# Flat-band shift from charge in a cylindrical liner

A metal via of radius $a$ is surrounded by an insulating liner that ends at radius $b$, where p-type silicon begins. Fixed charge in the liner changes the metal voltage at which the silicon bands are flat. This guide derives that change. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. The via is long and straight. All quantities depend on the radius $r$ alone, and end effects are left out of the model.
2. The liner fills $a<r<b$ and has one uniform permittivity $\varepsilon_{ox}$.
3. The liner holds a fixed volume charge density $\rho(r)$, integrable and independent of voltage. A fixed sheet charge $Q_f$, per unit area of the interface, sits at $r=b$. Both carry their sign.
4. The silicon is uniformly doped and extends from $b$ to a body contact at $r=R$.
5. The radial field $E=-d\phi/dr$ is positive when it points outward. SI units are used.
6. The voltage $V$ of the metal relative to the silicon body is
$$V=\phi_{ms}+\phi(a)-\phi(R).$$
The constant $\phi_{ms}$ collects the contact potential difference and is taken as independent of $V$, $\rho$ and $Q_f$.

Flat band means that $\phi$ is constant throughout the silicon. Uniformly doped silicon is then neutral, so this state agrees with Poisson's equation. With no liner charge, the flat-band voltage is $\phi_{ms}$. The shift is therefore
$$\Delta V_{FB}=V_{FB}-\phi_{ms}=\phi(a)-\phi(b)\quad\text{at flat band.}$$

## Step 1: the field in the liner

**Predict.** The field inside the liner could be found from the charge on the metal, but that charge is unknown. Which boundary has a known field?

It is the silicon side of the interface, where flat band requires $E=0$. Apply Gauss's law to a ring-shaped volume of length $\ell$, from a radius $r$ in the liner to a radius just outside $b$. The outer face carries no flux. The outward normal of the inner face points toward the axis, so that face contributes $-2\pi r\ell\,\varepsilon_{ox}E(r)$. By premise 1 the end faces contribute nothing. Hence
$$-2\pi r\ell\,\varepsilon_{ox}E(r)=2\pi\ell\left[\int_r^b\rho(s)\,s\,ds+bQ_f\right],$$
and
$$E(r)=-\frac{1}{\varepsilon_{ox}r}\left[\int_r^b\rho(s)\,s\,ds+bQ_f\right].$$

The factor $s$ comes from the circumference $2\pi s$ of each charged shell. The field at $r$ is set by the charge lying farther out than $r$.

**Predict.** What charge must the metal carry?

The field inside the metal is zero, so its charge per unit length is $2\pi a\,\varepsilon_{ox}E(a)$:
$$\lambda_m=-2\pi\left[\int_a^b\rho(s)\,s\,ds+bQ_f\right].$$
This is the negative of the entire liner charge per unit length. At flat band the metal supplies all the balancing charge and the silicon supplies none.

## Step 2: from field to potential

Since $E=-d\phi/dr$, integration from the metal to the interface gives
$$\phi(a)-\phi(b)=\int_a^bE(r)\,dr.$$
Inserting the field yields
$$\Delta V_{FB}=-\frac{1}{\varepsilon_{ox}}\left[\int_a^b\frac{dr}{r}\int_r^b\rho(s)\,s\,ds+bQ_f\int_a^b\frac{dr}{r}\right].$$
The last integral is $\ln(b/a)$.

## Step 3: exchange the order of integration

**Predict.** The double integral covers $a<r<s<b$. If the integral over $r$ is done first, what are its limits?

For a fixed charge position $s$, the field position $r$ runs from $a$ to $s$. Because $\rho$ is integrable and $1/r$ is bounded for $r\ge a>0$, Fubini's theorem permits the exchange:
$$\int_a^b\frac{dr}{r}\int_r^b\rho(s)\,s\,ds=\int_a^b\rho(s)\,s\left[\int_a^s\frac{dr}{r}\right]ds=\int_a^b\rho(s)\,s\ln\frac{s}{a}\,ds.$$

Renaming $s$ as $r$ gives the result:

$$\boxed{\Delta V_{FB}=-\frac{1}{\varepsilon_{ox}}\left[\int_a^b\rho(r)\,r\ln\frac{r}{a}\,dr+Q_f\,b\ln\frac{b}{a}\right]}$$

The interface sheet stands outside the integral, so it must not be included in $\rho$ a second time.

## Step 4: read the weighting factor

**Predict.** Where does a charged shell of given charge per unit of its own area have the greatest effect?

Its weight is $w(r)=r\ln(r/a)$. This vanishes at $r=a$, and its derivative $\ln(r/a)+1$ is positive throughout the liner. The weight therefore grows from zero at the metal to its largest value at the silicon interface.

For the interface sheet alone, the result can also be written with a capacitance. A charge $\lambda$ per unit length on the metal produces the liner field $\lambda/(2\pi\varepsilon_{ox}r)$ and the voltage drop $\lambda\ln(b/a)/(2\pi\varepsilon_{ox})$. The liner capacitance per unit length is thus
$$C'=\frac{2\pi\varepsilon_{ox}}{\ln(b/a)},$$
and the sheet's shift is $-2\pi bQ_f/C'$, which is minus its charge per unit length divided by $C'$.

## Step 5: compare with a flat liner

Let $t=b-a$ and $u=t/a$. The sheet's weight relative to the thickness is
$$\frac{b\ln(b/a)}{t}=\frac{(1+u)\ln(1+u)}{u}.$$

**Predict.** Is this ratio above or below one?

On the interval from $1$ to $1+u$, the function $1/x$ exceeds $1/(1+u)$ except at the upper end. Therefore
$$\ln(1+u)=\int_1^{1+u}\frac{dx}{x}>\frac{u}{1+u}\qquad(u>0),$$
and the ratio is above one. For small $u$ it behaves as $1+u/2$, so it tends to one when the radius grows at fixed thickness. In that limit the sheet's shift becomes the planar value $-Q_ft/\varepsilon_{ox}$. At the same $Q_f$, $t$ and $\varepsilon_{ox}$, the cylinder has the larger shift in magnitude.

## Step 6: a uniform volume charge

For $\rho(r)=\rho_0$, integrate by parts, differentiating the logarithm:
$$\int_a^br\ln\frac ra\,dr=\frac{b^2}{2}\ln\frac ba-\int_a^b\frac r2\,dr=\frac{b^2}{2}\ln\frac ba-\frac{b^2-a^2}{4}.$$
Call this integral $J$. The uniform charge contributes $-\rho_0J/\varepsilon_{ox}$. When $t/a\to0$ at fixed $t$, $J$ tends to $t^2/2$, the corresponding planar weight.

## Step 7: what the shift does to the silicon

The shift tells which way the bands bend at a given voltage. For this step, add three premises: the silicon is in thermal equilibrium, its carriers obey Boltzmann statistics, and its acceptors are fully ionised.

Let $\psi(r)=\phi(r)-\phi(R)$, with surface value $\psi_s=\psi(b)$. Let $E_s$ be the field on the silicon side of the interface and $\varepsilon_s$ the silicon permittivity. With body densities $p_0$ and $n_0$, the silicon charge density is
$$\rho_s=q\left[p_0\left(e^{-q\psi/kT}-1\right)-n_0\left(e^{q\psi/kT}-1\right)\right].$$
It has the opposite sign to $\psi$, so $\psi\rho_s<0$ wherever $\psi\ne0$.

Multiply Poisson's equation $(r\psi')'=-r\rho_s/\varepsilon_s$ by $\psi$ and integrate from $b$ to $R$. Integration by parts, with $\psi(R)=0$ and $\psi'(b)=-E_s$, gives
$$b\,\psi_sE_s=\int_b^Rr\,\psi'^2\,dr-\frac1{\varepsilon_s}\int_b^Rr\,\psi\rho_s\,dr.$$
The right side is positive unless $\psi$ vanishes everywhere. Hence $\psi_s$ and $E_s$ have the same sign whenever the bands are not flat.

**Predict.** How does a nonzero $E_s$ change the ring balance of Step 1?

The outer face now carries the flux $2\pi b\ell\,\varepsilon_sE_s$. This adds $b\varepsilon_sE_s/(\varepsilon_{ox}r)$ to the liner field. Integrating it and including $\psi_s$ gives
$$V-V_{FB}=\psi_s+\frac{\varepsilon_s b}{\varepsilon_{ox}}\ln\frac ba\,E_s.$$
Both terms have the same sign, so $V-V_{FB}$ has the sign of $\psi_s$. If $V<V_{FB}$, then $\psi_s<0$, and the surface hole density $p_0e^{-q\psi_s/kT}$ exceeds $p_0$. This is hole accumulation.

## Numerical illustration: an aluminium oxide liner on p-type silicon

Consider a model via with metal radius $a$ = 200 nm and liner thickness $t$ = 50 nm, so that $b$ = 250 nm. The aluminium oxide liner has an assumed relative permittivity of 9. Its interface carries an assumed 2 × 10¹² negative elementary charges per cm². Its volume carries an assumed uniform density of 10¹⁷ positive elementary charges per cm³. Thus $Q_f=-qN_f$ and $\rho_0=+qN_b$, where $N_f$ and $N_b$ are these two number densities.

**Predict.** What sign does each contribution have?

The leading minus sign turns the negative sheet into a positive shift and the positive volume charge into a negative shift. The two weights are

- $b\ln(b/a)$ = 55.8 nm for the sheet;
- $J$ = 1350 nm² for the volume charge.

The contributions follow:

| Source | Formula | Shift (V) |
|---|---|---|
| Interface sheet | $+qN_f\,b\ln(b/a)/\varepsilon_{ox}$ | 2.24 |
| Volume charge | $-qN_bJ/\varepsilon_{ox}$ | −0.271 |
| Total | sum | 1.97 |

The planar formula with the same charges and thickness,
$$\Delta V_{pl}=\frac{q}{\varepsilon_{ox}}\left(N_ft-\frac{N_bt^2}{2}\right),$$
gives 1.76 V, which is less than the cylindrical total.

Step 5 compares the cylinder with a flat liner, and the plot does this for the total shift as the metal radius $a$ varies, with $t$ = 50 nm, a relative permittivity of 9, $N_f$ = 2 × 10¹² cm⁻² and $N_b$ = 10¹⁷ cm⁻³ held fixed. The cylindrical shift lies above the planar value over the whole range shown and falls toward it as the radius grows.

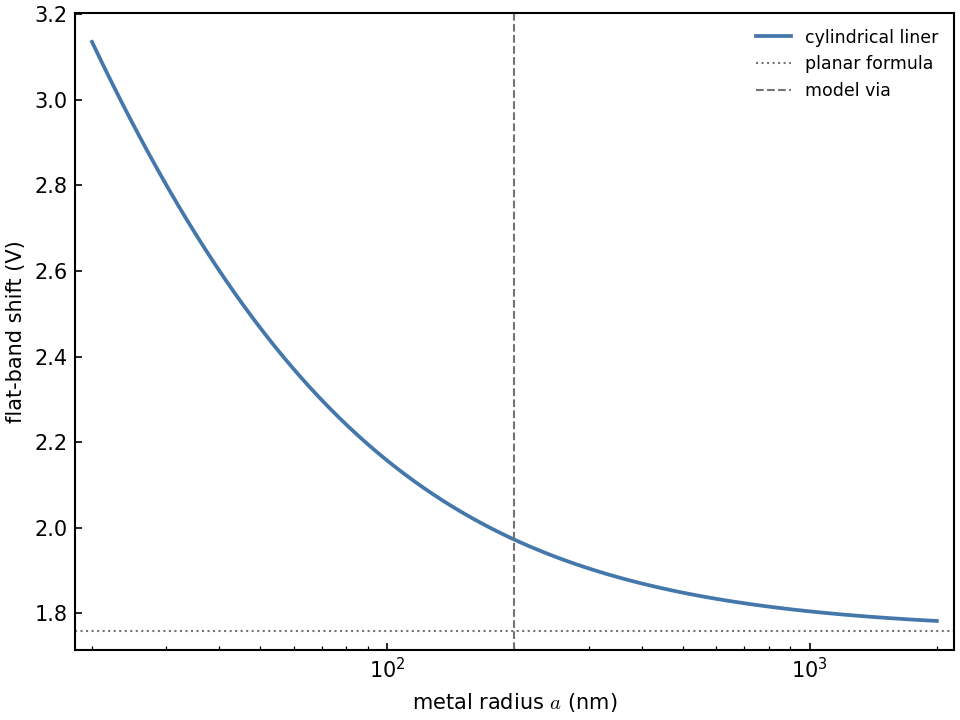

The flat-band voltage of this model via therefore lies 1.97 V above $\phi_{ms}$. If the metal is held at $V=\phi_{ms}$, then $V<V_{FB}$, and by Step 7 the p-type silicon surface is in hole accumulation.